\section*{Adsorbate loss when a shrinking circular front is tracked explicitly}

\subsection*{Premises and conventions}

I follow an adsorbate on the growth front inside a circular via. In a cross-section perpendicular to the via axis the front is a circle of radius $\rho(t)$, with electrolyte inside and deposited metal outside. My premises are these.

\begin{enumerate}
\item The front moves toward the axis at a constant speed $V>0$, the same at every point of the circle, from the initial radius $R$ to a final radius $r$ with $0<r<R$.
\item The coverage $\theta$ is the occupied fraction of adsorption sites. It is uniform around the circle, and the number of sites per unit area of front, $\Gamma$, is constant.
\item The adsorbate stays on the front: none arrives from the electrolyte, none leaves into it and none is buried in the metal.
\item The initial coverage $\theta_0$ obeys $0<\theta_0\le r/R$.
\item The numerical scheme uses a constant time step $\Delta t$, and its arithmetic is free of round-off.
\end{enumerate}

The amount of adsorbate per unit length of via is the perimeter times the amount per unit area,
\begin{equation}
A=2\pi\rho\,\Gamma\theta .
\label{eq:amount}
\end{equation}
I count the curvature $1/\rho$ of this front as positive, so that a positive curvature together with a positive $V$ means a shrinking perimeter. By ``lost fraction'' I mean the part of the initial $A$ that is missing at the end of the calculation. Premise 3 says that the true lost fraction is zero, so whatever is missing is an error of the scheme.

\subsection*{The law that the scheme approximates}

Premise 3 makes $A$ constant in time. I differentiate \eqref{eq:amount}, divide by $2\pi\Gamma$ and insert $d\rho/dt=-V$:
\begin{equation}
\rho\frac{d\theta}{dt}-V\theta=0
\quad\Longrightarrow\quad
\frac{d\theta}{dt}=\frac{V}{\rho}\,\theta .
\label{eq:ode}
\end{equation}
The coverage rises at a relative rate equal to speed times curvature. Constancy of $A$ also gives the solution directly,
\begin{equation}
\theta(\rho)=\theta_0\frac{R}{\rho}.
\label{eq:exact}
\end{equation}
Its largest value is $\theta_0R/r$, reached at the end, and premise 4 keeps this at or below one.

\subsection*{The scheme}

I write $h=V\Delta t$ for the advance of the front in one step and let $N$ steps cover the whole path, so that $Nh=R-r$ with $N$ a positive integer. The radius is moved by its exact law, and the coverage is updated with the curvature at the start of the step:
\begin{equation}
r_{n+1}=r_n-h,\qquad
\theta_{n+1}=\theta_n\left(1+\frac{h}{r_n}\right),\qquad
r_0=R,\quad r_N=r .
\label{eq:scheme}
\end{equation}
The second rule is the explicit Euler step for \eqref{eq:ode}: the right-hand side is frozen at its value at the start and multiplied by $\Delta t$.

\subsection*{One step}

Let $x_n=h/r_n$. Since $r_n-h=r_{n+1}\ge r>0$, I have $0<x_n<1$ in every step. By \eqref{eq:exact} the coverage should be multiplied by
\begin{equation}
\frac{r_n}{r_{n+1}}=\frac{1}{1-x_n},
\end{equation}
whereas the scheme multiplies it by $1+x_n$. The difference is
\begin{equation}
\frac{1}{1-x_n}-(1+x_n)=\frac{1-(1-x_n^2)}{1-x_n}=\frac{x_n^2}{1-x_n}>0 ,
\end{equation}
so each step concentrates the adsorbate too little.

For the amount I need the product of two ratios, that of the perimeters and that of the coverages. With $A_n=2\pi r_n\Gamma\theta_n$,
\begin{equation}
\frac{A_{n+1}}{A_n}=\frac{r_{n+1}}{r_n}\,\frac{\theta_{n+1}}{\theta_n}
=(1-x_n)(1+x_n)=1-\frac{h^2}{r_n^2}.
\label{eq:onestep}
\end{equation}
The terms of first order in $h$ cancel. What remains is a loss of second order, and it has the same sign in every step, so the losses of different steps cannot compensate each other.

\subsection*{All steps: the product telescopes}

The surviving fraction after $N$ steps is the product of the factors \eqref{eq:onestep}. I factorise each numerator and use $r_n-h=r_{n+1}$ and $r_n+h=r_{n-1}$. For $n=0$ the second relation defines an auxiliary length $r_{-1}=R+h$. Then
\begin{equation}
\frac{A_N}{A_0}
=\prod_{n=0}^{N-1}\frac{(r_n-h)(r_n+h)}{r_n^2}
=\left(\prod_{n=0}^{N-1}\frac{r_{n+1}}{r_n}\right)
 \left(\prod_{n=0}^{N-1}\frac{r_{n-1}}{r_n}\right).
\end{equation}
In the first bracket all intermediate radii cancel and $r_N/r_0=r/R$ is left. In the second they cancel too and leave $r_{-1}/r_{N-1}$, where $r_{N-1}=r+h$. Hence
\begin{equation}
\frac{A_N}{A_0}=\frac{r\,(R+h)}{R\,(r+h)} .
\label{eq:survive}
\end{equation}
The lost fraction $\lambda=1-A_N/A_0$ follows by putting everything over the common denominator:
\begin{equation}
\lambda=\frac{R(r+h)-r(R+h)}{R(r+h)}=\frac{h\,(R-r)}{R\,(r+h)} .
\label{eq:loss}
\end{equation}
This holds for every admissible step, however coarse. For a single step, $N=1$ and $r=R-h$, it gives $h^2/R^2$, in agreement with \eqref{eq:onestep}.

\subsection*{Leading order in the time step}

I now keep $R$ and $r$ fixed and let $\Delta t\to0$ through the values for which $N$ is an integer. I define
\begin{equation}
\Lambda=V\Delta t\left(\frac1r-\frac1R\right)=\frac{h(R-r)}{Rr}.
\label{eq:leading}
\end{equation}
Comparison with \eqref{eq:loss} gives
\begin{equation}
\lambda=\frac{\Lambda}{1+h/r},
\qquad
\frac{\Lambda-\lambda}{\lambda}=\frac{h}{r}.
\label{eq:ratio}
\end{equation}
The ratio $\lambda/\Lambda$ tends to one, so $\Lambda$ is the lost fraction to leading order in $\Delta t$. Equation \eqref{eq:ratio} adds two things: $\Lambda$ lies above the true loss of the scheme, and its relative excess is the advance per step divided by the final radius.

\subsection*{The same limit from a sum}

I want a second derivation that does not rely on the cancellation of factors, because it also shows where along the path the adsorbate disappears. The total loss is the sum of the losses of the single steps, each referred to the initial amount:
\begin{equation}
\lambda=\sum_{n=0}^{N-1}\frac{A_n-A_{n+1}}{A_0}
=\sum_{n=0}^{N-1}\frac{h^2}{r_n^2}\,\frac{A_n}{A_0}.
\end{equation}
The amounts decrease from step to step, so $1-\lambda\le A_n/A_0\le1$ for all $n$ in the sum. With $S=\sum_{n=0}^{N-1}h^2/r_n^2$ this means
\begin{equation}
(1-\lambda)\,S\le\lambda\le S .
\label{eq:squeeze}
\end{equation}
The function $1/\rho^2$ falls with $\rho$. On the interval from $r_{n+1}$ to $r_n$ it is therefore at least $1/r_n^2$, and on the interval from $r_n$ to $r_{n-1}$ it is at most $1/r_n^2$. Both intervals have length $h$. Summing over $n$, I obtain
\begin{equation}
h\int_{r+h}^{R+h}\frac{d\rho}{\rho^2}\;\le\; S\;\le\; h\int_r^R\frac{d\rho}{\rho^2}
=h\left(\frac1r-\frac1R\right)=\Lambda .
\label{eq:riemann}
\end{equation}
After division by $h$ both integrals tend to $1/r-1/R$ as $h\to0$, and so does $S/h$. Since $\lambda\le S\le\Lambda\to0$, the factor $1-\lambda$ in \eqref{eq:squeeze} tends to one, and $\lambda/h$ has the same limit. This reproduces \eqref{eq:leading}.

The integrand says that, to leading order, the front loses the fraction $h\,d\rho/\rho^2$ while it crosses $d\rho$. The radius $\rho_{1/2}$ at which half of the final loss has accumulated follows from $1/\rho_{1/2}-1/R=\tfrac12(1/r-1/R)$:
\begin{equation}
\rho_{1/2}=\frac{2Rr}{R+r}.
\label{eq:half}
\end{equation}
It is the harmonic mean of the two end radii. Because $R>r$, it is smaller than $2r$, so the second half of the loss falls between $2r$ and $r$ whatever the initial radius.

\subsection*{What the loss does to the coverage}

The radius is exact, so the coverage carries the whole error. From \eqref{eq:survive} and $\theta_N/\theta_0=(A_N/A_0)(R/r)$,
\begin{equation}
\theta_N=\theta_0\,\frac{R+h}{r+h}.
\label{eq:covnum}
\end{equation}
The scheme returns the coverage that conservation would give if both radii were larger by $h$. Relative to $\theta_0R/r$, the coverage is too low by the fraction $\lambda$.

\subsection*{Choosing the number of steps}

With $h=(R-r)/N$, equation \eqref{eq:loss} becomes
\begin{equation}
\lambda=\frac{(R-r)^2}{R\,(Nr+R-r)} .
\end{equation}
Neither $V$ nor $\Delta t$ appears separately: at fixed end radii the loss is set by the number of steps. If I accept a lost fraction of at most $\varepsilon$, I solve $\lambda\le\varepsilon$ for $N$:
\begin{equation}
N\ge\frac{(R-r)(R-r-\varepsilon R)}{\varepsilon Rr}.
\label{eq:steps}
\end{equation}

I can also spend the same $N$ steps differently. Suppose, in this paragraph alone, that the time step shrinks with the front, $\Delta t_n=x\,r_n/V$ with constant $x$. Then $r_{n+1}=(1-x)r_n$, which requires $x=1-(r/R)^{1/N}$, and each step keeps the fraction $1-x^2$. The lost fraction is
\begin{equation}
\lambda_{\mathrm g}=1-(1-x^2)^N .
\label{eq:graded}
\end{equation}
With $u=\ln(R/r)$ I have $x=1-e^{-u/N}$, hence $Nx\to u$ and $N\lambda_{\mathrm g}\to u^2$ for $N\to\infty$. For equal steps the corresponding limit is
\begin{equation}
N\lambda\to\frac{(R-r)^2}{Rr}=\left(2\sinh\frac u2\right)^2 .
\end{equation}
Since $2\sinh(u/2)>u$ for $u>0$, the graded steps lose less at the same large $N$.

\subsection*{Removing the loss}

The cause of the loss is the place where the curvature is taken. If I move the radius first and use the curvature at the end of the step, the factor is
\begin{equation}
1+\frac{h}{r_{n+1}}=\frac{r_{n+1}+h}{r_{n+1}}=\frac{r_n}{r_{n+1}},
\label{eq:repair}
\end{equation}
which is the factor demanded by conservation. The amount $A$ is then constant for every step size. The mean of the two curvatures does not achieve this. With $h/r_{n+1}=x_n/(1-x_n)$ the amount changes by the factor
\begin{equation}
(1-x_n)\left[1+\frac12\left(x_n+\frac{x_n}{1-x_n}\right)\right]=1-\frac{x_n^2}{2},
\end{equation}
so each step still loses half as large a fraction as in \eqref{eq:onestep}. The argument from \eqref{eq:squeeze} to \eqref{eq:riemann}, with $S$ replaced by $S/2$, then gives a total loss of $\Lambda/2$ to leading order.

\subsection*{Numerical illustration: a gold via}

I take a model via of initial radius 500~nm that is being filled with gold, and track the front down to a radius of 50~nm. The metal enters the equations through the front speed, for which I use an assumed value of 1~nm/s. The assumed initial coverage is 0.05, which satisfies premise 4. With a time step of 1~s the front advances by 1~nm per step, and the calculation takes 450 steps.

The leading-order formula \eqref{eq:leading} gives a lost fraction of
\begin{center}
$\Lambda$ = 1.80\%,
\end{center}
and the closed form \eqref{eq:loss} gives $\lambda$ = 1.76\%. The relative excess of the first over the second is $h/r$ = 2\%, as \eqref{eq:ratio} requires. Along the way the loss builds up as follows, with each listed radius taken as the final one in the formulas.

\begin{center}
\begin{tabular}{cccc}
radius (nm) & $\Lambda$ (\%) & $\lambda$ (\%) & coverage from the scheme\\
\hline
250 & 0.200 & 0.199 & 0.0998\\
100 & 0.800 & 0.792 & 0.248\\
50 & 1.80 & 1.76 & 0.491
\end{tabular}
\end{center}

Conservation demands a final coverage of 0.500, and the scheme ends at 0.491. By \eqref{eq:half}, half of the leading-order loss is still to come when the front has reached a radius of 90.9~nm.

To bring the lost fraction down to 0.1\% with equal steps, \eqref{eq:steps} asks for 8091 steps, that is, a time step of 0.0556~s. Keeping the original 450 steps but grading them in proportion to the radius lowers the loss from 1.76\% to 1.17\% by \eqref{eq:graded}. Taking the curvature at the end of each step, as in \eqref{eq:repair}, makes it zero at the original time step.

The lost fraction is plotted against the number of steps for equal and graded steps, with the end radii fixed at 500~nm and 50~nm. For equal steps, the leading-order formula lies well above the closed form when the steps are few and merges with it when they are many. The graded steps lose less throughout the range shown and reach the accepted loss of 0.1\% with fewer steps.

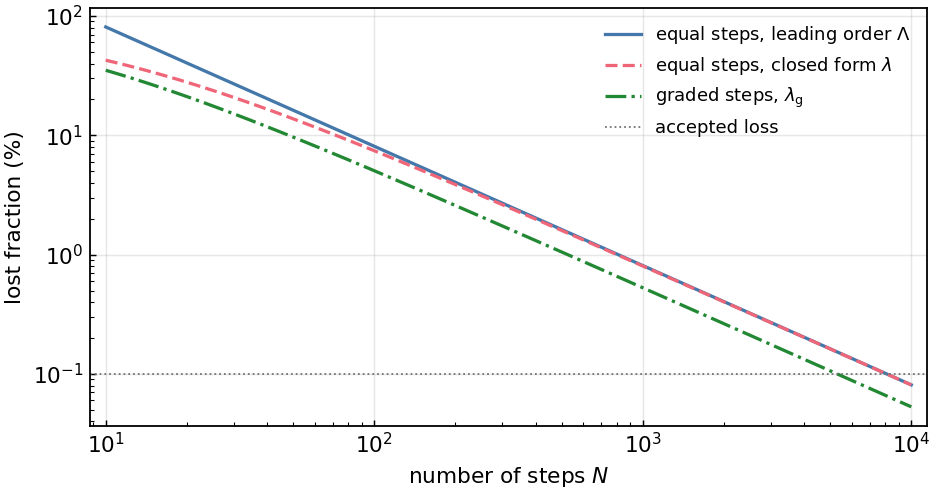

